SOLUTION KEY: N₂O DECOMPOSITION ON GOLD, RATE AT FINITE CONVERSION

Question. N₂O (A) decomposes on a model gold surface according to 2 N₂O → 2 N₂ + O₂. The vessel has constant volume and temperature and is filled with N₂O alone at p₀ = 10 kPa. Find the turnover rate r (N₂O molecules converted per site and second) at conversion X = 0.5.

Model premises
• All sites are equivalent, and each holds at most one species.
• N₂O and molecular O₂ (B) compete for the sites, and their adsorption is equilibrated.
• The slow, irreversible step is N₂O* → N₂ + O*, with r = kθ_A. The O* atoms pair to O₂ so fast that their coverage is set to zero, as is that of N₂.
• The gas is ideal, and the adsorbed amount is neglected in its mass balance.
• Assumed parameters: k = 0.02 s⁻¹, K_A = 0.002 kPa⁻¹, K_B = 0.04 kPa⁻¹.

Pressures. Two N₂O give one O₂, so
p_A = p₀(1 − X) = 5.00 kPa
p_B = p₀X/2 = 2.50 kPa

WRONG ATTEMPT (the answer is incorrect)
(1) Adsorption equilibrium gives θ_A = K_A p_A θ_*, where θ_* is the fraction of empty sites.
(2) Coverage is low and the product is a gas, so a site is either empty or holds N₂O: θ_* + θ_A = 1.
(3) Hence θ_* = 1/(1 + K_A p_A) and r = k K_A p_A/(1 + K_A p_A) = 1.98 × 10⁻⁴ s⁻¹.

Symptom
O₂ is also equilibrated with the surface, so θ_B = K_B p_B θ_*. With θ_* from line (3), the three fractions add up to
θ_* + θ_A + θ_B = 1 + K_B p_B/(1 + K_A p_A) = 1.099.
The attempt fills more sites than exist.

Faulty line
Line (2) is at fault. It leaves θ_B out of the site balance although p_B > 0. Low coverage by N₂O does not imply θ_B = 0.

Mended derivation
The site balance is θ_* + θ_A + θ_B = 1. Inserting both equilibria gives
θ_*(1 + K_A p_A + K_B p_B) = 1,
and with r = kθ_A = k K_A p_A θ_*

r = k K_A p_A/(1 + K_A p_A + K_B p_B).

Here K_A p_A = 0.0100 and K_B p_B = 0.100, so r = 1.80 × 10⁻⁴ s⁻¹.

Limits
• K_A p_A + K_B p_B ≪ 1: r → k K_A p_A, first order in A.
• K_A p_A ≫ 1 + K_B p_B: r → k, zero order.
• K_B p_B ≫ 1 + K_A p_A: r → k K_A p_A/(K_B p_B), first order in A and order −1 in B.

Size of the error
Dividing the wrong rate by the right one gives
r_wrong/r − 1 = K_B p_B/(1 + K_A p_A) = 9.90 %.
The attempt overestimates the model's rate by this amount, at a total coverage of 9.91 %. Of the occupied sites, 90.9 % hold O₂, the species that line (2) omitted.

In terms of conversion, the relative error is
(K_B p₀X/2)/[1 + K_A p₀(1 − X)].
It is zero at X = 0 and grows with X, because the numerator rises while the denominator falls. The initial rate therefore cannot reveal the slip; a rate at finite conversion can.

The growth of the relative error with conversion is plotted for p₀ = 10 kPa, K_A = 0.002 kPa⁻¹ and K_B = 0.04 kPa⁻¹. The curve starts at zero, passes 9.90 % at the conversion of the question and reaches 20.0 % at full conversion.

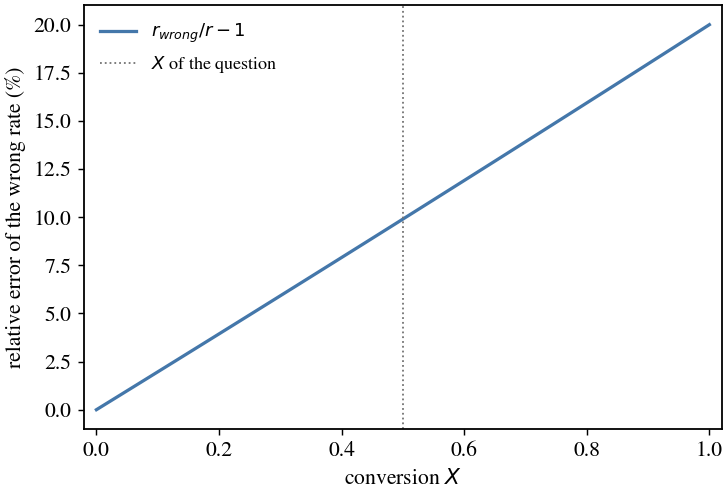

